Optimal Ewald splitting: from one ion pair to N^(3/2) and N log N

Take N ions of charge z_j e, with z_j = ±1 and Σ z_j = 0, in a periodic cube of side L, volume V = L³ and number density n = N/V. Units are SI, with A = e²/(4πε₀). The periodic array is surrounded by a conductor, so the k = 0 Fourier term is omitted. We seek the least time in which all N forces can be computed at a given accuracy.

The split

For any α > 0, write 1/r = erfc(αr)/r + erf(αr)/r. The Laplacian of the second term is −4π(α²/π)^(3/2) exp(−α²r²), so that term has the Fourier transform 4π exp(−k²/4α²)/k². Summing the first term over images and the second over wave vectors gives the periodic pair potential

ψ(r) = Σ_m erfc(α|r + mL|)/|r + mL| + (4π/V) Σ_(k≠0) exp(−k²/4α²) cos(k·r)/k².   (1)

Here m runs over integer triples and k over 2π/L times integer triples. The force on ion i is −A Σ_(j≠i) z_i z_j ∇ψ(r_i − r_j). Changing α shifts ψ by a constant and leaves the forces unchanged, so α can be chosen for speed. We cut the first sum at distance r_c and the second at wave number k_c.

One ion pair

Fix a Na⁺ ion at the origin and place a Cl⁻ ion with uniform probability in the cell. The model uses the large-cell limit: products of the tails of different images are dropped, and Σ_k becomes V∫d³k/(2π)³. Its formulas are then evaluated at finite L with r_c < L/2.

With x = αr and s = αr_c, the force omitted by the real-space cutoff has the mean square

⟨δf_R²⟩ = (4πA²α/V) ∫_s^∞ [erfc(x)/x + (2/√π) exp(−x²)]² dx.

On expanding the square, the first two terms form the derivative of −erfc²(x)/x and the third is a Gaussian. Hence

⟨δf_R²⟩ = (4πA²α/V) [G(s) + erfc²(s)/s],   G(s) = √(2/π) erfc(s√2).   (2)

Each omitted Fourier mode contributes a force of amplitude (4πA/V) exp(−k²/4α²)/k. Parseval's theorem then gives

⟨δf_F²⟩ = 8(A²/V) ∫_(k_c)^∞ exp(−k²/2α²) dk = (4πA²α/V) G(k_c/2α).   (3)

The same function G appears in both errors. Setting both of its arguments equal to √p gives

r_c = √p/α,   k_c = 2α√p.   (4)

Now let all N ions be independent and uniform, and replace N − 1 by N. The omitted pair force is odd in the separation and has zero mean, so the mean squares from different partners add. The root-mean-square errors in the force on one ion are

δF_R = A {4πnα [G(√p) + erfc²(√p)/√p]}^(1/2),   δF_F = A {4πnα G(√p)}^(1/2).   (5)

For large s, G(s) → [exp(−s²)]²/(πs), and erfc²(s)/s is smaller by a factor 1/s². Both errors therefore approach A(4nα)^(1/2) p^(−1/4) exp(−p). We define fixed accuracy exp(−p) to mean fixed p in (4).

The optimum

Let t_R be the time per pair within the cutoff, including the neighbour search, and assume it is independent of N and r_c. The mean number of such pairs is ½ (N²/V)(4π/3)r_c³.

The Fourier sum is evaluated through S(k) = Σ_j z_j exp(−ik·r_j), because Σ_j z_j sin[k·(r_i − r_j)] = Im[exp(ik·r_i) S(k)]. Forming S(k) and the N forces takes a time t_F per ion and wave vector, also assumed constant. Since k and −k contribute equally, the number of vectors needed is K = ½ [V/(2π)³](4π/3)k_c³. With (4), the two times are

T_R = (2π/3) t_R p^(3/2) N²/(Vα³),   T_F = (2/3π²) t_F p^(3/2) NVα³,   (6)

where 2/3π² means 2/(3π²). Their product, 4t_R t_F p³N³/(9π), is independent of α. A sum of two positive numbers with a fixed product is least when they are equal, so the optimum has T_R = T_F. This gives

α* = [π³ t_R N/(t_F V²)]^(1/6),   (7)

T_min = [4/(3√π)] (t_R t_F)^(1/2) p^(3/2) N^(3/2).   (8)

The optimal α does not depend on p, and the minimum time does not depend on the density. For any other α,

T_R + T_F = T_min cosh[3 ln(α/α*)],

so missing α* by a factor of 2 in either direction multiplies the time by 4.06.

At fixed density α* ∝ N^(−1/6). Thus r_c ∝ N^(1/6) and k_c ∝ N^(−1/6), and the neighbours per ion and the number of wave vectors both grow as N^(1/2). By (5), the force errors at fixed p fall as N^(−1/12). The condition r_c < L/2 becomes N > (4p/π)³ t_F/t_R.

Numbers for a model NaCl melt

Assume a density n = 30 nm⁻³ and times t_R = 20 ns and t_F = 5 ns. Choose p = 12, so that exp(−p) = 6.14 × 10⁻⁶. The condition on r_c then requires N > 892, and δF_R/δF_F = 1.04 at every N. Equations (4), (5), (7) and (8) give the following values for the model.

N | L (nm) | α* (nm⁻¹) | r_c (nm) | K | δF_R (eV/nm) | T_min (s)
1000 | 3.22 | 2.19 | 1.58 | 989 | 7.93 × 10⁻⁵ | 0.00989
10000 | 6.93 | 1.49 | 2.32 | 3130 | 6.55 × 10⁻⁵ | 0.313
100000 | 14.9 | 1.02 | 3.40 | 9890 | 5.40 × 10⁻⁵ | 9.89
1000000 | 32.2 | 0.694 | 4.99 | 3.13 × 10⁴ | 4.46 × 10⁻⁵ | 313

Comparison with a general liquid

Consider a uniform liquid with pair distribution g(r), averaged over species, for which g − 1 is absolutely integrable. Its number of pairs per ion is

(2π/3) n r_c³ + (n/2) ∫_(r<r_c) (g − 1) d³r.

The correction is bounded, while the first term grows as N^(1/2).

The discrete wave vectors correspond to the integer points in a sphere of radius ν = k_c L/(2π) ∝ N^(1/6). Surrounding each point by a unit cube shows that their number lies between (4π/3)(ν − √3/2)³ and (4π/3)(ν + √3/2)³. The relative error of K is therefore O(N^(−1/6)). At N = 1000, where ν = 7.79, direct counting gives 967 pairs ±k, against the model's 989.

Both relative corrections vanish as N → ∞, so (7) and (8) give the leading behaviour at fixed p for any such liquid. The error prefactors in (5) rest on independent positions and belong to the model.

With a mesh

The product NK in T_F arises because every ion is coupled to every mode. Instead, spread each charge over P³ points of a cubic mesh of spacing h, using B-splines of order P. Apply a fast Fourier transform to the M = V/h³ mesh values, multiply by −ik times the kernel in (1), transform back and interpolate the field with the same splines. The spline transform is

W(k) = Π_(a=x,y,z) [sin(k_a h/2)/(k_a h/2)]^P,

and the kernel is divided by W² to undo the two smoothings.

Sampling mixes mode k with its aliases k + 2πm/h, with relative weights W(k + 2πm/h)/W(k). These weights contain h and P but not L. In the large-cell limit, the mean-square pair error is thus again 1/V times an integral over k that is independent of L. At fixed n, α, r_c, h and P, the model's force error is independent of N.

Treat M as continuous, and put μ = M/N = 1/(nh³). Let t_S be the time per ion and spline point, and t_M M log₂M the time for all work on the mesh. Then

T_mesh = N [(2π/3) t_R n r_c³ + t_S P³] + t_M μN log₂(μN),   (9)

which is O(N) + O(N log N).

For the model melt keep p, and choose r_c = 1.2 nm, P = 6 and h = 2π/(3k_c). Equation (4) gives α = 2.89 nm⁻¹ and h = 0.105 nm, so μ = 29.0. Along an axis, with u = k/k_c, the nearest alias weight times the Gaussian factor is [u/(3 − u)]^P exp(−pu²). Within the mesh range u ≤ 3/2, this peaks where u²(3 − u) = 3P/(2p). The peak value is 3.39 × 10⁻⁶, below exp(−p).

Assume t_S = 5 ns and t_M = 5 ns. Equation (9) gives 0.00540 s for 1000 ions and 6.85 s for 1000000 ions. Over this range the mesh time grows by a factor of 1270, whereas the optimal Ewald time grows by 3.16 × 10⁴. The ratio T_min/T_mesh rises from 1.8 to 46, and by (8) and (9) it grows as N^(1/2)/log N for large N.

Balancing the two sums gave (8) and moving to a mesh gave (9); the plot shows both times for the model melt at n = 30 nm⁻³ and p = 12, together with the Ewald time when α is held at 2.19 nm⁻¹, its optimum for N = 1000. With α fixed the Fourier sum takes over and the slope on the logarithmic axes approaches 2, while readjusting α at each N keeps it at 3/2. The mesh time is the lowest throughout, with a slope only slightly above 1.

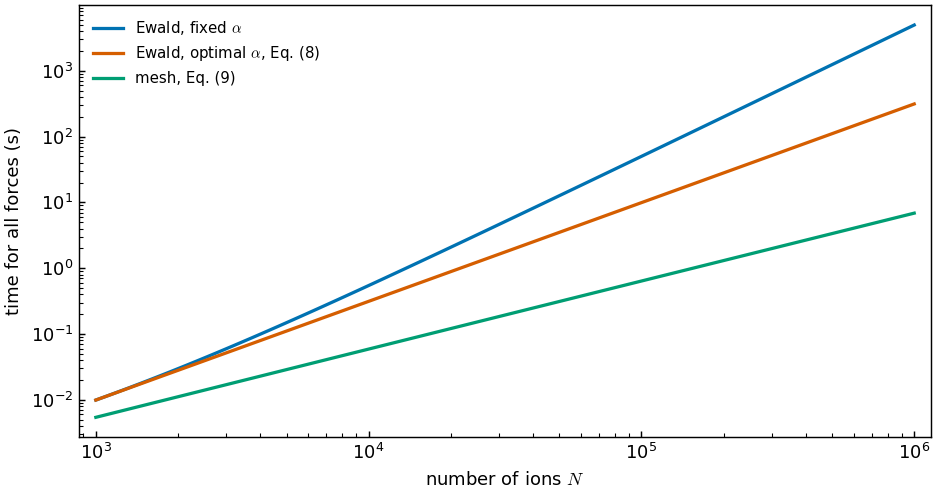

